# Appendix: Smoothness of the barrier distribution in the Dutta–Horn relation

## Model and conventions

A metal interconnect line at constant voltage carries a mean current $I_0$. Mobile defects in the line hop between two positions each and thereby modulate its resistance. The premises are as follows.

- The defects fluctuate independently, so their noise spectra add.
- Each defect has one relaxation time $\tau=\tau_0e^{E/kT}$, with a barrier $E$ and a common attempt time $\tau_0$. The relaxation rate $1/\tau$ is the sum of the two hopping rates.
- Defects with barriers between $E$ and $E+dE$ contribute $D(E)\,dE$ to the variance of $\delta I/I_0$. The function $D$ depends neither on temperature nor on frequency.

The spectrum $S$ of $\delta I/I_0$ is one-sided and taken per hertz, with $\omega=2\pi f$. A defect that contributes the variance $v$ has the correlation function $v\,e^{-|t|/\tau}$, hence the spectrum

$$4v\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{4v\tau}{1+\omega^2\tau^2}.$$

Summation over the defects gives

$$S(\omega,T)=\int D(E)\,\frac{4\tau}{1+\omega^2\tau^2}\,dE .$$

The local exponent is $\alpha=-\partial\ln S/\partial\ln\omega$ at fixed $T$. The logarithm $L=-\ln(\omega\tau_0)$ is positive for $\omega\tau_0<1$, which is assumed throughout.

The assumption examined here is that $D$ is smooth on the scale of $kT$.

## Where the assumption enters

Let $E^*=kTL$ be the barrier for which $\omega\tau=1$, and let $x=(E-E^*)/kT$. Then $\omega\tau=e^x$, and

$$\frac{\tau}{1+\omega^2\tau^2}=\frac{1}{\omega}\,\frac{e^x}{1+e^{2x}}=\frac{1}{2\omega\cosh x}.$$

With the abbreviation $\theta=kT$ the spectrum becomes

$$S=\frac{2\theta}{\omega}\,J(E^*,\theta),\qquad J(E,\theta)=\int_{-\infty}^{\infty}\frac{D(E+\theta x)}{\cosh x}\,dx .$$

Here $D$ has been continued to negative $E$, where it is taken to stay between zero and its maximum $D_{\max}$. The added range is $x<-L$. Since $1/\cosh x<2e^{x}$, it contributes less than a fraction $2e^{-L}/\pi$ of $2\pi\theta D_{\max}/\omega$. The spectrum with the continued $D$ is used from here on.

No smoothness has been used so far. It enters when $D(E^*+\theta x)$ is replaced by $D(E^*)$ and taken out of the integral. Because $\int dx/\cosh x=\pi$, this step yields

$$S_0=\frac{2\pi kT}{\omega}\,D(E^*).$$

The replacement treats the weight $1/(\pi\cosh x)$ as a sharp line. Its variance is

$$\frac1\pi\int_{-\infty}^{\infty}\frac{x^2}{\cosh x}\,dx=\frac{\pi^2}{4},$$

so the noise at one frequency samples barriers with a root-mean-square spread of $\pi kT/2$ about $E^*$.

The same step leads to the Dutta–Horn relation. From $S_0$ and $E^*=kTL$,

$$\alpha=1+kT\,\frac{D'(E^*)}{D(E^*)},\qquad \frac{\partial\ln S}{\partial\ln T}=1+kTL\,\frac{D'(E^*)}{D(E^*)}.$$

Elimination of $D'/D$ gives $\alpha=\alpha_{\rm DH}$, where

$$\alpha_{\rm DH}=1-\frac{1}{\ln(\omega\tau_0)}\left[\frac{\partial\ln S}{\partial\ln T}-1\right].$$

## First correction to the spectrum

Let $D$ now have four continuous, bounded derivatives, with $|D''''|\le M_4$. Taylor's theorem gives

$$D(E^*+\theta x)=D+\theta xD'+\tfrac12\theta^2x^2D''+\tfrac16\theta^3x^3D'''+\rho,\qquad |\rho|\le\tfrac1{24}\theta^4x^4M_4,$$

with the derivatives taken at $E^*$. The weight is even, so the odd terms integrate to zero. The even moments follow from $1/\cosh x=2\sum_{n\ge0}(-1)^ne^{-(2n+1)x}$ for $x>0$:

$$\int_{-\infty}^{\infty}\frac{x^{2m}}{\cosh x}\,dx=4\,(2m)!\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^{2m+1}} .$$

The moment is $\pi^3/4$ for $m=1$ and $5\pi^5/16$ for $m=2$. Therefore

$$S=\frac{2\pi kT}{\omega}\left[D(E^*)+\frac{\pi^2}{8}(kT)^2D''(E^*)+r\right],\qquad |r|\le\frac{5\pi^4}{384}(kT)^4M_4 .$$

The first correction is half the variance of the weight times the curvature of $D$. A constant slope of $D$ leaves $S_0$ unchanged, because the surplus on one side of $E^*$ cancels the deficit on the other.

## First correction to the Dutta–Horn relation

The two logarithmic slopes can be taken before any expansion. At fixed $T$, $\partial E^*/\partial\ln\omega=-\theta$. At fixed $\omega$, $\partial E^*/\partial\ln T=\theta L$. With subscripts for partial derivatives of $J(E,\theta)$, evaluated at $E=E^*$,

$$\alpha=1+\theta\,\frac{J_E}{J},\qquad \frac{\partial\ln S}{\partial\ln T}=1+\theta L\,\frac{J_E}{J}+\theta\,\frac{J_\theta}{J}.$$

The term $J_E/J$ appears in both slopes and drops out when they are combined:

$$\alpha-\alpha_{\rm DH}=-\frac{\theta}{L}\,\frac{J_\theta}{J},\qquad J_\theta=\int_{-\infty}^{\infty}\frac{x\,D'(E^*+\theta x)}{\cosh x}\,dx .$$

What remains is the change of $J$ when the sampling width varies at fixed $E^*$. Expansion of $D'$ gives $J_\theta=(\pi^3/4)\,\theta D''+O(\theta^3)$, while $J=\pi D+O(\theta^2)$. To first order,

$$\alpha=\alpha_{\rm DH}-\frac{\pi^2}{4L}\,\frac{(kT)^2D''(E^*)}{D(E^*)}+O\!\left(\frac{(kT)^4}{L}\right),$$

where the order refers to small $kT$ at fixed $E^*$, with $L=E^*/kT$.

Let $\varepsilon=(\pi^2/8)(kT)^2D''/D$ denote the relative first correction to the spectrum. The exponent relation is then shifted by $-2\varepsilon/L$. The logarithm that converts the temperature slope into a frequency slope also divides the error made by the smoothness assumption.

## Size in a model interconnect

The distribution is modelled as a Gaussian,

$$D(E)\propto e^{-u^2/2},\qquad u=\frac{E-E_0}{w},$$

with an assumed centre $E_0=$ 1.0 eV and an assumed width $w=$ 0.2 eV. The assumed attempt time is 0.1 ps. The results below belong to this model. At $f=$ 1 Hz, $L=$ 28.1, and the bound $2e^{-L}/\pi$ on the added range is 4.0 × 10⁻¹³.

Two derivatives of the Gaussian give $D''/D=(u^2-1)/w^2$, so

$$\varepsilon=\frac{\pi^2}{8}\left(\frac{kT}{w}\right)^2(u^2-1),$$

with $u$ taken at $E^*$. The Fourier transform of the Gaussian with respect to $E-E_0$ is positive, so $|D''''|$ is largest at $E_0$, where it equals $3D(E_0)/w^4$. The remainder relative to $D(E^*)$ thus obeys

$$\frac{|r|}{D(E^*)}\le\frac{5\pi^4}{128}\left(\frac{kT}{w}\right)^4e^{u^2/2}.$$

The next table compares $\varepsilon$ with the full relative change $S/S_0-1$, obtained by numerical integration of $J$.

| $T$ (K) | $E^*$ (eV) | $u$ | $\varepsilon$ (%) | bound on remainder (%) | $S/S_0-1$ (%) |
|---|---|---|---|---|---|
| 250 | 0.605 | −1.97 | 4.14 | 0.36 | 4.05 |
| 350 | 0.847 | −0.763 | −1.17 | 0.26 | −1.17 |
| 400 | 0.968 | −0.158 | −3.57 | 0.34 | −3.29 |

In each row $|\varepsilon|$ is below one twentieth. The bound on the remainder is smaller than $|\varepsilon|$, so the sign of the full change is that of the first correction. At 250 K the sampled barrier lies outside the inflection points $u=\pm1$, where $D$ is convex, and the spectrum exceeds $S_0$. At 350 K and 400 K it lies between them, where $D$ is concave, and the spectrum falls below $S_0$.

How well does the first correction follow the full change of the spectrum as the temperature moves $E^*$ across the Gaussian? The figure shows $\varepsilon$ and $S/S_0-1$ against $T$ at $f=$ 1 Hz, with $E_0=$ 1.0 eV and $w=$ 0.2 eV held fixed. Both curves change sign at or near the inflection points, which $E^*$ reaches at 330 K and 496 K, and they separate most clearly at the hot end, where $\varepsilon$ overstates the excess over $S_0$.

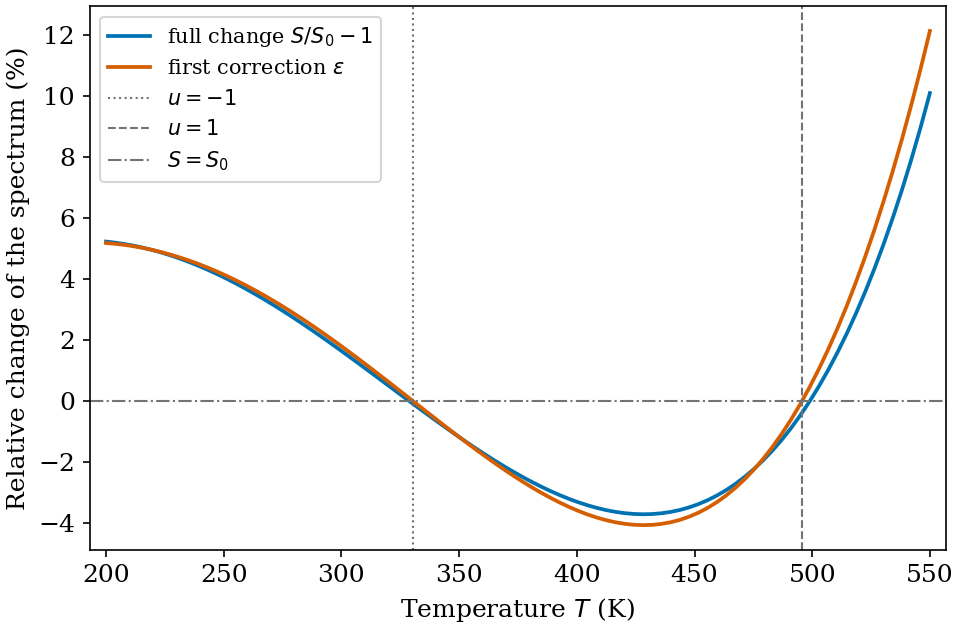

The exponents follow from the same integrals. The last two columns compare the full difference with its first-order value $-2\varepsilon/L$.

| $T$ (K) | $\alpha$ | $\alpha_{\rm DH}$ | $\alpha-\alpha_{\rm DH}$ | $-2\varepsilon/L$ |
|---|---|---|---|---|
| 250 | 1.2066 | 1.2093 | −0.0027 | −0.0030 |
| 350 | 1.1092 | 1.1083 | 8.4 × 10⁻⁴ | 8.3 × 10⁻⁴ |
| 400 | 1.0254 | 1.0232 | 0.0022 | 0.0025 |

The factor $L/2=$ 14.0 makes the first-order shift of the exponent more than ten times smaller than $|\varepsilon|$. At 250 K the full difference amounts to 1.3 % of the deviation of $\alpha$ from 1. The relation gives too large an exponent at 250 K and too small an exponent at the two higher temperatures.

## Consequence for a reconstructed distribution

If the spectrum is inverted with the leading formula, the reconstructed distribution is

$$D_0(E^*)=\frac{\omega S}{2\pi kT}=\frac1\pi\int_{-\infty}^{\infty}\frac{D(E^*+kTx)}{\cosh x}\,dx .$$

When $\omega$ is varied at fixed $T$, $D_0$ is a convolution of $D$ with a normalised, even weight. Variances add under such a convolution, so a Gaussian of width $w$ is returned with the root-mean-square width

$$w_0=\sqrt{w^2+\left(\frac{\pi kT}{2}\right)^2}.$$

At 400 K the sampling spread $\pi kT/2$ is 54.1 meV, and the assumed width of 200 meV is returned as 207 meV.

At the centre of the Gaussian, $\varepsilon=-(\pi^2/8)(kT/w)^2$. Its magnitude reaches one tenth when

$$w=\frac{\sqrt5}{2}\,\pi kT,$$

which is 121 meV at 400 K. For a narrower distribution at that temperature, the first correction at the centre exceeds one tenth of $S_0$. The corresponding first-order shift of the exponent at this width is $1/(5L)$, or 0.0071 at the frequency used here.